# The Blech–Averbach formula and the magnetic pair distribution function

## Premises and notation

A crystallite holds $N$ identical magnetic ions at fixed positions $\mathbf r_i$. Ion $i$ carries a spin $\mathbf S_i$ and a moment $-g\mu_B\mathbf S_i$ with a scalar $g$. Angle brackets denote the thermal average. We write $s^2=\langle\mathbf S_i\cdot\mathbf S_i\rangle$, which is $S(S+1)$ for quantum spins and $S^2$ for classical vectors of length $S$, and we define the moment size $\mu=g\mu_Bs$.

Unpolarised neutrons are scattered in the first Born approximation. The ions are treated in the dipole approximation, with an isotropic form factor $f(Q)$. Scattered neutrons of all energies are counted, and the energy transfers are taken to be small compared with the incident energy, so that equal-time correlations enter. Under these conditions the magnetic cross-section per ion is a constant times

$$I(\mathbf Q)=\frac{f^2}{N}\sum_{i,j}\big\langle \mathbf S_i\cdot\mathbf S_j-(\mathbf S_i\cdot\hat{\mathbf q})(\mathbf S_j\cdot\hat{\mathbf q})\big\rangle\,e^{i\mathbf Q\cdot\mathbf r_{ij}}. \tag{1}$$

Here $\mathbf Q=Q\hat{\mathbf q}$ is the scattering vector and $\mathbf r_{ij}=\mathbf r_j-\mathbf r_i=r_{ij}\hat{\mathbf r}_{ij}$. Sums run over ordered pairs, so each pair of different ions appears twice.

A powder consists of crystallites with uniformly distributed orientations, whose intensities add and whose spin correlations turn with the lattice. Its intensity $I(Q)$ is therefore the average of (1) over the directions $\hat{\mathbf q}$, which we denote by an overbar.

For $i\ne j$ we define the full and the longitudinal correlation,

$$C_{ij}=\langle\mathbf S_i\cdot\mathbf S_j\rangle,\qquad L_{ij}=\langle(\mathbf S_i\cdot\hat{\mathbf r}_{ij})(\mathbf S_j\cdot\hat{\mathbf r}_{ij})\rangle .$$

## Problem 1. The self term

*Find the powder average of the terms $i=j$ in (1).*

**Solution.** The phase factor of these terms is 1. The tensor $\overline{\hat q_a\hat q_b}$ is isotropic and has unit trace, so it equals $\delta_{ab}/3$. Each ion then contributes $s^2-s^2/3$, and

$$I_{\rm self}(Q)=\tfrac23 s^2f^2 .$$

No property of the spin's direction was used, so this holds for spins tied to an axis as well as for freely rotating ones.

## Problem 2. One pair

*Average the term of one pair $i\ne j$ over $\hat{\mathbf q}$, and express the result through $x=Qr_{ij}$.*

**Solution.** Choose axes $X,Y,Z$ with $Z$ along the pair, and let $u=\hat q_Z$. The phase factor $e^{ixu}$ does not depend on the azimuth of $\hat{\mathbf q}$, so we average over the azimuth first. Products of two different components of $\hat{\mathbf q}$ vanish, while $\hat q_X^2$ and $\hat q_Y^2$ each become $(1-u^2)/2$. Dropping the pair indexes, the spin factor in (1) becomes

$$A\,\frac{1+u^2}{2}+L\,(1-u^2),$$

where $A=\langle S_{iX}S_{jX}+S_{iY}S_{jY}\rangle=C-L$ is the transverse correlation.

The remaining average is over $u$, uniform between $-1$ and $1$. Define

$$j_0(x)=\frac{\sin x}{x},\qquad h(x)=\frac{\sin x}{x^3}-\frac{\cos x}{x^2}.$$

The first integral below is elementary, and the second follows by differentiating it twice with respect to $x$:

$$\frac12\int_{-1}^{1}e^{ixu}\,du=j_0,\qquad \frac12\int_{-1}^{1}u^2e^{ixu}\,du=-j_0''=j_0-2h .$$

The transverse correlation thus gets the weight $j_0-h$ and the longitudinal one the weight $2h$. The pair contributes

$$A\,(j_0-h)+2L\,h=A\,j_0(x)+B\,h(x),\qquad B=2L-A=3L-C .$$

## Problem 3. The Blech–Averbach formula

*Assemble the powder intensity. Find its limit for $Q\to0$ and its form for isotropic correlations.*

**Solution.** Adding the results of Problems 1 and 2 gives the Blech–Averbach formula,

$$I(Q)=f^2\left\{\frac23s^2+\frac1N\sum_{i\ne j}\left[A_{ij}\frac{\sin x}{x}+B_{ij}\left(\frac{\sin x}{x^3}-\frac{\cos x}{x^2}\right)\right]\right\}, \tag{2}$$

with $x=Qr_{ij}$ and

$$A_{ij}=C_{ij}-L_{ij},\qquad B_{ij}=3L_{ij}-C_{ij}.$$

Dividing by the self term, where $f\neq0$, removes the form factor:

$$M(Q)=\frac{I(Q)}{I_{\rm self}(Q)}=1+\frac{3}{2s^2N}\sum_{i\ne j}\big[A_{ij}\,j_0(Qr_{ij})+B_{ij}\,h(Qr_{ij})\big]. \tag{3}$$

The right-hand side defines $M$ for all $Q$. As $x\to0$, $j_0\to1$ and $h\to1/3$, so a pair contributes $A+B/3=2C/3$. Hence

$$M(0)=1+\frac{1}{Ns^2}\sum_{i\ne j}C_{ij}=\frac{1}{Ns^2}\Big\langle\Big(\sum_i\mathbf S_i\Big)^2\Big\rangle , \tag{4}$$

which is the normalised mean square of the total spin.

For isotropic correlations, $\langle S_{ia}S_{jb}\rangle=\delta_{ab}C_{ij}/3$, we have $L=C/3$. Then $B=0$ and the pair term reduces to $\tfrac23C\,j_0(x)$. A nonzero $B$ therefore signals that the correlation along the pair differs from the mean correlation of the two directions across it.

## Problem 4. The sine transform

*The magnetic pair distribution function is defined for $r>0$ by*

$$G(r)=\frac2\pi\int_0^\infty Q\,[M(Q)-1]\,\sin(Qr)\,dQ ,$$

*with the integral understood as a distribution. Evaluate it.*

**Solution.** By the inversion theorem for the sine transform, $G$ is the function that satisfies

$$Q\,[M(Q)-1]=\int_0^\infty G(r)\sin(Qr)\,dr .$$

We need one function of $r$ for each of the two terms in (3). For a pair at distance $\ell$, a delta peak gives the first term:

$$\int_0^\infty\frac{\delta(r-\ell)}{\ell}\,\sin(Qr)\,dr=\frac{\sin Q\ell}{\ell}=Q\,j_0(Q\ell).$$

A ramp that ends at $\ell$ gives the second, after one integration by parts:

$$\int_0^\ell\frac{r}{\ell^3}\,\sin(Qr)\,dr=\frac{\sin Q\ell-Q\ell\cos Q\ell}{Q^2\ell^3}=Q\,h(Q\ell).$$

With the unit step function $\Theta$, linearity yields

$$G(r)=\frac{3}{2s^2N}\sum_{i\ne j}\left[\frac{A_{ij}}{r_{ij}}\,\delta(r-r_{ij})+B_{ij}\,\frac{r}{r_{ij}^3}\,\Theta(r_{ij}-r)\right]. \tag{5}$$

Each pair gives a delta peak weighted by its transverse correlation, and a baseline that is linear in $r$ below the pair distance and zero above it. The dimension of $G$ is an inverse area.

Two parallel classical spins perpendicular to their connecting line have $A=S^2$ and $B=-S^2$, so they give a positive peak and a falling ramp. The same spins pointing along the line have $A=0$ and $B=2S^2$, so they give a rising ramp and no peak.

## Problem 5. What the baseline measures

*Relate the first moment of $G$ to $M(0)$, and its initial slope to the magnetic dipolar energy.*

**Solution.** In $\int rG\,dr$ the peak of a pair contributes $A$, and its ramp contributes $B\int_0^\ell r^2\,dr/\ell^3=B/3$. Comparison with (3) at $Q=0$ gives

$$\int_0^\infty r\,G(r)\,dr=M(0)-1 . \tag{6}$$

Below the shortest pair distance every ramp is present and no peak is, so $G(r)=G'(0)\,r$ with

$$G'(0)=\frac{3}{2s^2N}\sum_{i\ne j}\frac{B_{ij}}{r_{ij}^3}.$$

In SI units the mean interaction energy of two point dipoles is

$$U_{ij}=\frac{\mu_0(g\mu_B)^2}{4\pi}\,\frac{C_{ij}-3L_{ij}}{r_{ij}^3}=-\frac{\mu_0(g\mu_B)^2}{4\pi}\,\frac{B_{ij}}{r_{ij}^3}.$$

The energy per ion is $\varepsilon_{\rm dip}=(2N)^{-1}\sum_{i\ne j}U_{ij}$, where the factor 2 corrects for counting each pair twice. The same lattice sum occurs in $G'(0)$, so

$$\varepsilon_{\rm dip}=-\frac{\mu_0\mu^2}{12\pi}\,G'(0). \tag{7}$$

A baseline that rises from the origin means a negative mean dipolar energy, whatever interaction produced the correlations.

## Problem 6. Geometry of a spin-ice model

*We represent the Dy moments of Dy₂Ti₂O₇ by an assumed model: classical spins on a pyrochlore lattice, with an assumed cubic cell edge $a$ = 10 Å and an assumed moment $\mu$ = 10 $\mu_B$. All results from here on belong to this model. Define the unit vectors*

$$\mathbf e_0=\frac{(1,1,1)}{\sqrt3},\quad \mathbf e_1=\frac{(1,-1,-1)}{\sqrt3},\quad \mathbf e_2=\frac{(-1,1,-1)}{\sqrt3},\quad \mathbf e_3=\frac{(-1,-1,1)}{\sqrt3}.$$

*The sites of sublattice $\alpha$ lie at $\mathbf R_\alpha=(\sqrt3\,a/8)\,\mathbf e_\alpha$ plus the translations of the face-centred cubic lattice. They carry spins $\mathbf S_i=S\sigma_i\mathbf e_\alpha$ with $\sigma_i=\pm1$. Find $A$ and $B$ for pairs joined by one or two nearest-neighbour bonds.*

**Solution.** The four points $\mathbf R_\alpha$ form a tetrahedron with edge $d=\sqrt2\,a/4$. Site 0 also belongs to a second tetrahedron, with corners $2\mathbf R_0-\mathbf R_\beta$ on the sublattices $\beta$. Every site likewise joins two tetrahedra and has 6 nearest neighbours.

From each neighbour three further bonds lead on. Two of them bend and one continues straight, which gives 12 sites at $\sqrt3\,d$ and 6 sites at $2d$. Representative pairs for the three shells are:

- Shell 1: sublattices 0 and 1, separated by $\mathbf R_0-\mathbf R_1=(a/4)(0,1,1)$.
- Shell 2: sublattices 1 and 2, separated by $2\mathbf R_0-\mathbf R_1-\mathbf R_2=(a/4)(1,1,2)$.
- Shell 3: both on sublattice 1, separated by $2\mathbf R_0-2\mathbf R_1=(a/2)(0,1,1)$.

The other pairs of each shell follow by lattice symmetry. For a pair on sublattices $\alpha$ and $\beta$, put $c=\mathbf e_\alpha\cdot\mathbf e_\beta$, $l=(\mathbf e_\alpha\cdot\hat{\mathbf r})(\mathbf e_\beta\cdot\hat{\mathbf r})$ and $\gamma=\langle\sigma_i\sigma_j\rangle$. Then

$$A=S^2\gamma\,(c-l),\qquad B=S^2\gamma\,(3l-c).$$

The scalar products give the following values, with $z_n$ the number of partners in shell $n$.

| Shell $n$ | $r_n$ | $z_n$ | $c$ | $l$ | $c-l$ | $3l-c$ |
|---|---|---|---|---|---|---|
| 1 | $d$ | 6 | −1/3 | −2/3 | 1/3 | −5/3 |
| 2 | $\sqrt3\,d$ | 12 | −1/3 | 2/9 | −5/9 | 1 |
| 3 | $2d$ | 6 | 1 | 2/3 | 1/3 | 1 |

## Problem 7. Correlations from the ice rule

*Assume the ice rule: two spins point into each tetrahedron and two point out, so that $\sum\sigma_i=0$ on its corners. Find $\gamma_1$. Then find $\gamma_2$ and $\gamma_3$ for a cluster of two corner-sharing tetrahedra whose allowed states are equally probable.*

**Solution.** Squaring the ice rule gives $4+2\sum\sigma_i\sigma_j=0$, where the sum covers the six edges of a tetrahedron. Every nearest-neighbour bond is the edge of one tetrahedron, so the bond average is

$$\gamma_1=-\tfrac13$$

in any ensemble that obeys the rule.

In the cluster, fix the shared spin $\sigma_0$. Each tetrahedron then has three allowed states, independently of the other, which with the two values of $\sigma_0$ makes 18 states in all. The three remaining spins of a tetrahedron are equivalent and sum to $-\sigma_0$, so each has the conditional mean $-\sigma_0/3$. For two such spins in different tetrahedra the conditional means multiply:

$$\gamma_2=\gamma_3=\left(-\tfrac13\right)^2=\tfrac19 .$$

## Problem 8. Diffraction from the Dy₂Ti₂O₇ model

*Complete the model by assigning these three correlations to the pairs of Problem 6 throughout the lattice and zero correlation to all other pairs. Give every site its full set of neighbours. Find $M(Q)$, $G(r)$ and the dipolar energy, and interpret the first peak.*

**Solution.** With $s=S$, define the peak and ramp weights of a shell by

$$P_n=\tfrac32z_n\gamma_n(c-l)_n,\qquad W_n=\tfrac32z_n\gamma_n(3l-c)_n .$$

Problems 6 and 7 give $P_n=-1,\,-\tfrac{10}{9},\,\tfrac13$ and $W_n=5,\,2,\,1$. Equation (3) becomes

$$M(Q)=1-j_0(Qd)+5h(Qd)-\tfrac{10}{9}j_0(\sqrt3\,Qd)+2h(\sqrt3\,Qd)+\tfrac13j_0(2Qd)+h(2Qd).$$

For $d$ = 3.54 Å it takes these values:

| $Q$ (Å⁻¹) | 0.5 | 1.0 | 1.5 | 2.0 | 2.5 |
|---|---|---|---|---|---|
| $M(Q)$ | 1.86 | 1.43 | 1.00 | 0.88 | 0.96 |

Equation (5) becomes

$$G(r)=\sum_{n=1}^{3}\left[\frac{P_n}{r_n}\,\delta(r-r_n)+W_n\frac{r}{r_n^3}\,\Theta(r_n-r)\right].$$

The baseline just below $r_n$ has the slope $\sum_{m\ge n}W_m/r_m^3$, and it vanishes beyond $2d$.

| Shell | $r_n$ (Å) | Peak area $P_n/r_n$ (Å⁻¹) | Slope just below $r_n$ (Å⁻³) |
|---|---|---|---|
| 1 | 3.54 | −0.283 | 0.125 |
| 2 | 6.12 | −0.181 | 0.0115 |
| 3 | 7.07 | 0.0471 | 0.00283 |

In the first moment (6) the peaks contribute $\sum P_n$ = -1.78 and the ramps $\sum W_n/3$ = 2.67, so $M(0)$ = 1.89. The peaks without the baseline would give $M(0)$ = -0.78, which is impossible for the mean square in (4).

Define $D=\mu_0\mu^2/(4\pi d^3)$, for which the model gives $D/k_B$ = 1.41 K. Equation (7) turns the initial slope into

$$\varepsilon_{\rm dip}=-\frac D3\left(5+\frac{2}{3\sqrt3}+\frac18\right),$$

or $\varepsilon_{\rm dip}/k_B$ = −2.59 K per ion.

The first peak is negative, although nearest neighbours have the positive, ferromagnetic correlation $C=S^2/9$. This correlation is the sum of a longitudinal part $L=2S^2/9$ and a transverse part $A=-S^2/9$, and the peak is weighted by the transverse part. The longitudinal part enters through $B=5S^2/9$, which makes the baseline drop by $5/d^2$ = 0.400 Å⁻² at $r=d$. Peak and drop together return the full correlation, $C=\tfrac32(A+B/3)=S^2/9$. Both are fixed by $\gamma_1$, so the peak area $-1/d$ and the drop $5/d^2$ hold for any ensemble of these spins that obeys the ice rule, whatever its correlations at larger distances.

A baseline that rises from the origin, the sign of a negative dipolar energy, loses most of its height at the negative first peak, and a second negative peak and a small positive one follow at $\sqrt3\,d$ and $2d$. The figure shows $G(r)$ of the model for $d$ = 3.54 Å, convolved with a Gaussian of standard deviation 0.1 Å to make the delta peaks visible, together with the unbroadened baseline.

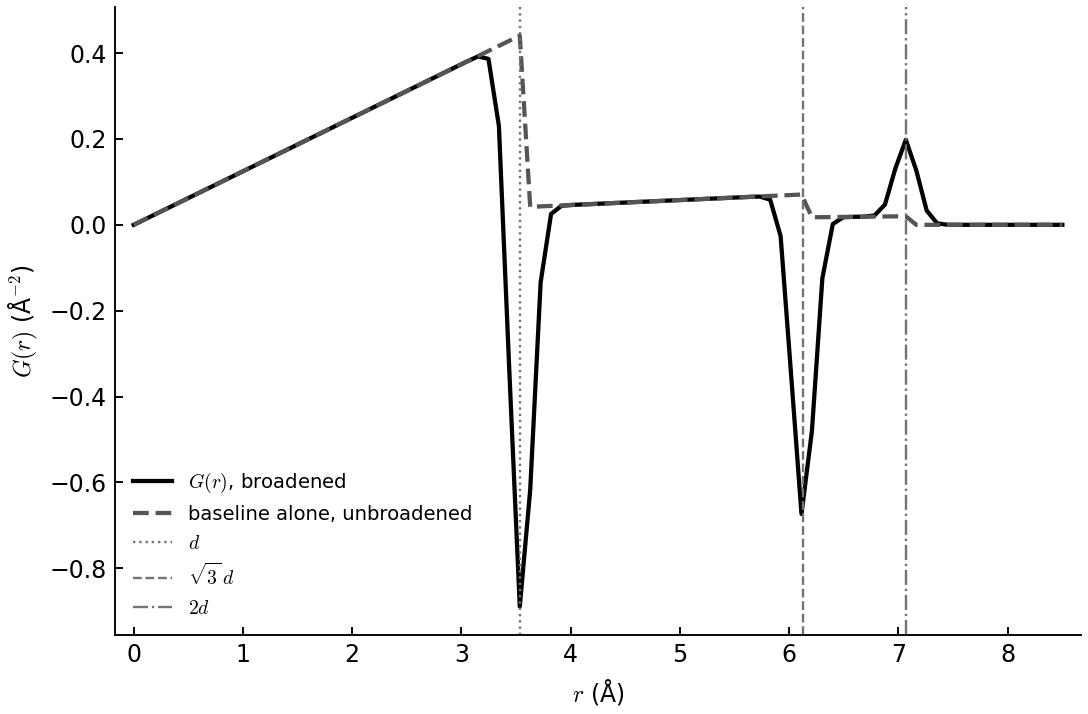

